# Two disjoint sheets: collision matrix from the complex resistivity

## Problem

Model: a cubic metal film with two disjoint Fermi-surface sheets, each mapped onto itself by the cubic group. Assumed band parameters:

- density of states, both spins: $N$ = 80 eV$^{-1}$ nm$^{-3}$
- shares of $N$: $w_1$ = 0.4, $w_2=1-w_1$
- rms values of $v_x$ on the sheets: $u_1$ = 3 × 10⁵ m/s, $u_2$ = 2 × 10⁵ m/s

The following readings are made up for this exercise and rounded. The field varies as $e^{-i\omega t}$, and $1/\sigma(\omega)=\rho'-i\rho''$.

| Reading | Frequency (THz) | Value (Ω m) |
|---|---|---|
| $\rho_0$ | 0 | 1.98 × 10⁻⁸ |
| $\rho'$ | 5 | 2.46 × 10⁻⁸ |
| $\rho''$ | 5 | 5.09 × 10⁻⁸ |

Each reading has a standard error $\delta$ = 5 × 10⁻¹¹ Ω m, uncorrelated with the others. It is also given that sheet 2 has the larger diagonal relaxation rate.

**Find** the rates $Q_{11}$, $Q_{22}$, the intersheet element $Q_{12}$, and their errors.

## 1. Boltzmann equation in harmonics

Conventions: electron charge $-e$ with $e>0$; $\varepsilon$ counted from the chemical potential; volume $V$; sums over $k$ include sheets and spins; $\langle\dots\rangle$ is the Fermi-surface average weighted by density of states.

Write $f=f_0+(-f_0')\phi_k$, with $f_0'=\partial f_0/\partial\varepsilon$, and let the collision rate of change be $-\sum_{k'}Q_{kk'}\phi_{k'}$. To first order in a uniform field $E$ along $x$,

$$-i\omega(-f_0')\phi_k+\sum_{k'}Q_{kk'}\phi_{k'}=-eEv_x(-f_0').$$

Premise: $N$, the velocities and the harmonics do not depend on energy in the thermal window. Expand $\phi_k=\sum\phi_{Jn}F_J(k)s_n(\varepsilon_k)$ with real functions obeying

$$\langle F_JF_{J'}\rangle=\delta_{JJ'},\qquad \int s_ns_{n'}(-f_0')\,d\varepsilon=\delta_{nn'}.$$

The first two energy polynomials are $s_0=1$ and $s_1=\sqrt3\,\varepsilon/(\pi k_BT)$. Take $F_X=v_x/\langle v_x^2\rangle^{1/2}$. Multiply the equation by $F_Js_n$, sum over $k$ and divide by $NV$:

$$\sum_{J'n'}\left(Q_{Jn,J'n'}-i\omega\,\delta_{JJ'}\delta_{nn'}\right)\phi_{J'n'}=-eE\langle v_x^2\rangle^{1/2}\delta_{JX}\delta_{n0},$$

$$Q_{Jn,J'n'}=\frac1{NV}\sum_{kk'}F_Js_n\,Q_{kk'}\,F_{J'}s_{n'}.$$

The current density is $j=-eN\langle v_x^2\rangle^{1/2}\phi_{X0}$. Hence

$$\boxed{\sigma_{xx}(\omega)=K\left[(Q-i\omega)^{-1}\right]_{X0,X0},\qquad K=e^2N\langle v_x^2\rangle}$$

**Blocks.**

- $Q$ commutes with the cubic group, so $F_X$ couples only to harmonics that transform as $x$.
- The weight $-f_0'$ is even, so $s_n$ has parity $(-1)^n$. If the collision kernel is unchanged when all energies change sign, elements with $n+n'$ odd vanish.
- Here scattering is taken as elastic with an energy-independent matrix. Then $Q_{Jn,J'n'}=Q_{JJ'}\delta_{nn'}$, and $n=0$ suffices.

## 2. Disjoint-sheet basis

Let $F_i=v_x/(\sqrt{w_i}\,u_i)$ on sheet $i$ and zero on the other. Premise: $Q$ maps the span of $F_1,F_2$ into itself and is real, symmetric and positive definite there. With

$$\langle v_x^2\rangle=w_1u_1^2+w_2u_2^2,\qquad \cos^2\theta=\frac{w_1u_1^2}{\langle v_x^2\rangle},\qquad 0<\theta<\pi/2,$$

the velocity harmonic and its orthogonal partner are

$$F_X=\cos\theta\,F_1+\sin\theta\,F_2,\qquad F_Y=-\sin\theta\,F_1+\cos\theta\,F_2.$$

Put $a=Q_{XX}$, $b=Q_{XY}$, $d=Q_{YY}$. Inverting the 2×2 matrix gives

$$\frac{K}{\sigma(\omega)}=a-i\omega-\frac{b^2}{d-i\omega}.$$

Keeping $F_X$ alone gives the lowest-order resistivity $a/K$. At $\omega=0$ the second harmonic lowers it to $(a-b^2/d)/K$.

## 3. Inversion

Scale the readings: $y_0=K\rho_0/\omega$, $y=K\rho'/\omega$, $h=K\rho''/\omega$. Let $\lambda=b^2/(d^2+\omega^2)$. Real and imaginary parts give

$$h=1+\lambda,\qquad y=\frac{a-\lambda d}{\omega},\qquad y_0=\frac{a-b^2/d}{\omega}.$$

Subtracting, $\Delta=y-y_0=\lambda\omega/d$. With $r=d/\omega$, $\alpha=a/\omega$, $\beta=b/\omega$:

$$\lambda=h-1,\qquad r=\frac{\lambda}{\Delta},\qquad \alpha=y+\lambda r,\qquad \beta=\pm\sqrt{\lambda(1+r^2)}.$$

Return to the sheets through $F_1=\cos\theta F_X-\sin\theta F_Y$ and $F_2=\sin\theta F_X+\cos\theta F_Y$:

$$\begin{pmatrix}Q_{11}\\Q_{22}\\Q_{12}\end{pmatrix}=\omega\,T\begin{pmatrix}\alpha\\\beta\\r\end{pmatrix},\qquad
T=\begin{pmatrix}\cos^2\theta&-\sin2\theta&\sin^2\theta\\ \sin^2\theta&\sin2\theta&\cos^2\theta\\ \tfrac12\sin2\theta&\cos2\theta&-\tfrac12\sin2\theta\end{pmatrix}.$$

**Numbers.**

- $\omega$ = 31.4 ps$^{-1}$, $\cos^2\theta$ = 0.600, $K$ = 7.69 × 10²⁰ Ω$^{-1}$ m$^{-1}$ s$^{-1}$
- $\lambda$ = 0.246, $\Delta$ = 0.118, $r$ = 2.09
- $a$ = 35.1 ps$^{-1}$, $|b|$ = 36.2 ps$^{-1}$, $d$ = 65.8 ps$^{-1}$

**Sign of $b$.** The readings contain $b^2$, so both signs fit them. For $b<0$ the diagonal rates would be $Q_{11}$ = 82.8 ps$^{-1}$ and $Q_{22}$ = 18.1 ps$^{-1}$, against the given order. Hence $b>0$.

## 4. Errors of the readings

Differentiate, with $d\lambda=dh$ and $d\Delta=dy-dy_0$:

$$dr=\frac{dh-r\,d\Delta}{\Delta},\qquad d\alpha=dy+2r\,dh-r^2d\Delta,\qquad d\beta=\frac{(1+3r^2)\,dh-2r^3d\Delta}{2\beta}.$$

In matrix form, $(d\alpha,d\beta,dr)^{\mathsf T}=M\,(dy_0,dy,dh)^{\mathsf T}$ with

$$M=\begin{pmatrix}r^2&1-r^2&2r\\ r^3/\beta&-r^3/\beta&(1+3r^2)/(2\beta)\\ r/\Delta&-r/\Delta&1/\Delta\end{pmatrix}.$$

Let $G=TM$. Since $\omega\,dy=K\,d\rho'$, and likewise for the other readings, $dQ_m=K\sum_lG_{ml}\,d\rho_l$. For uncorrelated errors $\delta$, to first order and with the band parameters held fixed,

$$\delta Q_m=K\delta\Big(\sum_lG_{ml}^2\Big)^{1/2}.$$

| Element | Inferred (ps$^{-1}$) | Standard error (ps$^{-1}$) |
|---|---|---|
| $Q_{11}$ | 11.95 | 0.09 |
| $Q_{22}$ | 88.9 | 1.2 |
| $Q_{12}$ | -7.80 | 0.29 |

The factors $1/\Delta$ in $M$ show that the small difference $\rho'-\rho_0$ amplifies errors in $d$.

## 5. Error of the density of states

A relative error $\kappa$ in $N$ scales $K$, hence $y_0$, $y$ and $h$ together. Then $dh=(1+\lambda)\kappa$ and $d\Delta=\kappa\Delta$, so

$$\frac{dr}{r}=\frac{\kappa}{\lambda}.$$

For an assumed $\kappa$ of 1 %, $d$ shifts by 4.06 %. The shift of $Q_{22}$ is $\kappa\omega(G_{21}y_0+G_{22}y+G_{23}h)$ = 4.34 ps$^{-1}$, larger than its standard error from the readings.

## 6. Result

- The intersheet element is negative by more than ten standard errors of the readings. In this model the sheets do not relax independently.
- The lowest-order resistivity is $a/K$ = 4.56 × 10⁻⁸ Ω m, which is 2.31 times $\rho_0$. One velocity harmonic does not reproduce the static reading; the two sheet harmonics do.
- These values rest on a uniform field, elastic energy-independent scattering, two closed sheet harmonics and the assumed band parameters.

The resistivity $\rho'$ rises with frequency from the static reading toward the lowest-order value $a/K$, and is halfway there at $\omega=d$. The curve is the real part of $1/\sigma(\omega)$ for the two sheet harmonics, with $K$ and the inferred $a$ = 35.1 ps$^{-1}$, $b$ = 36.2 ps$^{-1}$ and $d$ = 65.8 ps$^{-1}$ held fixed. It passes through the two plotted readings by construction, since they were used in the inversion.

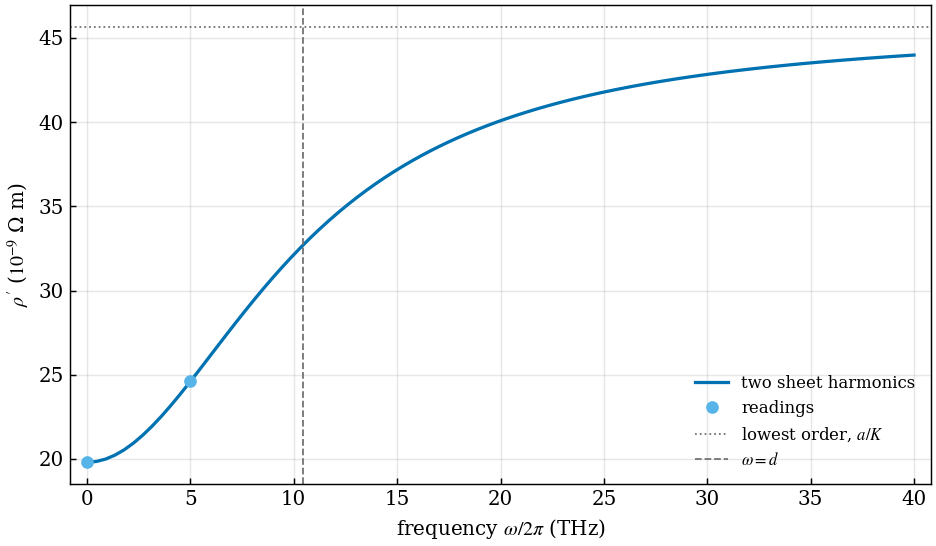

